\subsection*{Position error bound from a coherent ghost reflection}

\paragraph{Problem.}
An alignment sensor reads a grating mark of period $p=16\,\mu\mathrm{m}$ from the interference of its diffraction orders $+n$ and $-n$, with $n=1$. A stray reflection, coherent with one of these orders and in the same spatial mode and polarization, joins that order before the two interfere. Its power is 1 part per million of the power of that order. Its phase is unknown but constant during the reading.

(a) Find the largest position error.
(b) Find the largest ghost power ratio that keeps the error within 0.5 nm for every ghost phase.

\paragraph{Result.}
Let $\varepsilon$ be the ratio of ghost amplitude to order amplitude, with $0<\varepsilon<1$, and let $r=\varepsilon^2$ be the power ratio. Then
\begin{equation}
|\Delta x|\le \Delta x_{\max}=\frac{p\,\arcsin\varepsilon}{4\pi n}\simeq\frac{p\sqrt r}{4\pi n},
\label{eq:bound}
\end{equation}
where the last form is the leading term for small $r$. The answers are (a) 1.27 nm and (b) 0.154 parts per million.

\paragraph{Solution.}
\emph{Phase and position.} Under fixed uniform illumination, let the field leaving the mark be proportional to a periodic function $g(X-x)$, where $x$ is the mark displacement. With $g(X)=\sum_m c_m e^{2\pi i mX/p}$, order $m$ has amplitude $E_m=c_m e^{-2\pi i mx/p}$. The sensor adds a known phase $\theta$ to order $+n$ and records
\begin{equation}
|E_{-n}+e^{i\theta}E_n|^2=|E_{-n}|^2+|E_n|^2+2|E_{-n}E_n|\cos(\phi-\theta).
\end{equation}
Readings at $\theta=0,\pi/2,\pi,3\pi/2$ determine
\begin{equation}
\phi=\arg(E_{-n}E_n^*)=\phi_0+\frac{4\pi n x}{p}.
\end{equation}
The constant $\phi_0=\arg(c_{-n}c_n^*)$ is taken as calibrated, and the fringe number as known. A phase error $\Delta\phi$ therefore gives $\Delta x=p\,\Delta\phi/(4\pi n)$.

\emph{Ghost phase.} A ghost of relative phase $\psi$ multiplies the affected order by $1+\varepsilon e^{i\psi}$. This factor has a positive real part, so its argument is
\begin{equation}
\delta(\psi)=\arctan\frac{\varepsilon\sin\psi}{1+\varepsilon\cos\psi},
\qquad
\frac{d\delta}{d\psi}=\frac{\varepsilon(\varepsilon+\cos\psi)}{1+2\varepsilon\cos\psi+\varepsilon^2}.
\end{equation}
A ghost on order $+n$ gives $\Delta\phi=-\delta$, and one on order $-n$ gives $\Delta\phi=+\delta$. The derivative vanishes at $\cos\psi=-\varepsilon$, where
\begin{equation}
\tan\delta=\pm\frac{\varepsilon}{\sqrt{1-\varepsilon^2}},
\qquad \delta=\pm\arcsin\varepsilon .
\end{equation}
Since $\delta$ is smooth and periodic in $\psi$, these two values are its maximum and minimum. This proves the bound in \eqref{eq:bound} and shows that it is attained. The expansion $\arcsin\varepsilon=\varepsilon+\varepsilon^3/6+\cdots$ gives the square-root form.

\emph{(a)} With $\varepsilon=\sqrt r$, the largest phase error is $\arcsin\varepsilon=1.00\,\mathrm{mrad}$, so
\begin{equation}
\Delta x_{\max}=\frac{(16\,\mu\mathrm{m})(1.00\,\mathrm{mrad})}{4\pi\,\mathrm{rad}}
=1.27\,\mathrm{nm}.
\end{equation}
The square-root form is lower by a fraction of 0.167 parts per million.

\emph{(b)} The bound increases with $\varepsilon$. Setting it equal to the permitted error $b=0.5\,\mathrm{nm}$ gives
\begin{equation}
r_{\max}=\sin^2\!\left(\frac{4\pi n b}{p}\right),
\end{equation}
with the argument in radians. Its value is 0.393 mrad, so the ghost power may reach 0.154 parts per million of the order power.

With the ghost power of part (a) the position error exceeds the permitted $\pm b$ over wide ranges of ghost phase, whereas with $r=r_{\max}$ it only touches these limits. Plotted is $\Delta x=p\,\delta(\psi)/(4\pi n)$ for a ghost on order $-n$, with $p=16\,\mu\mathrm{m}$ and $n=1$ held fixed.

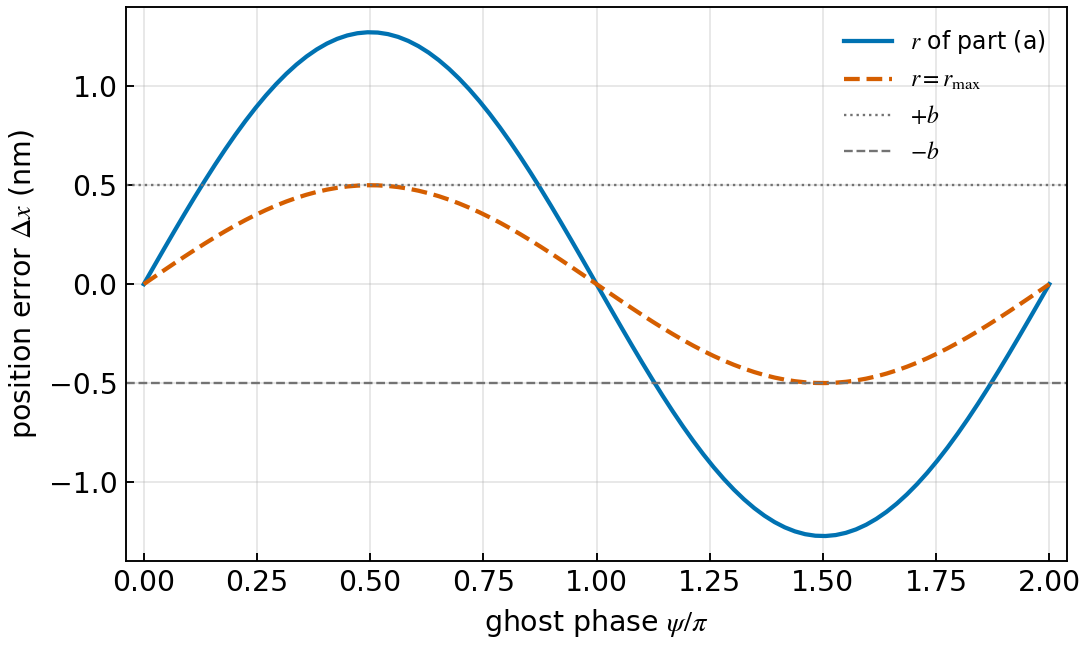

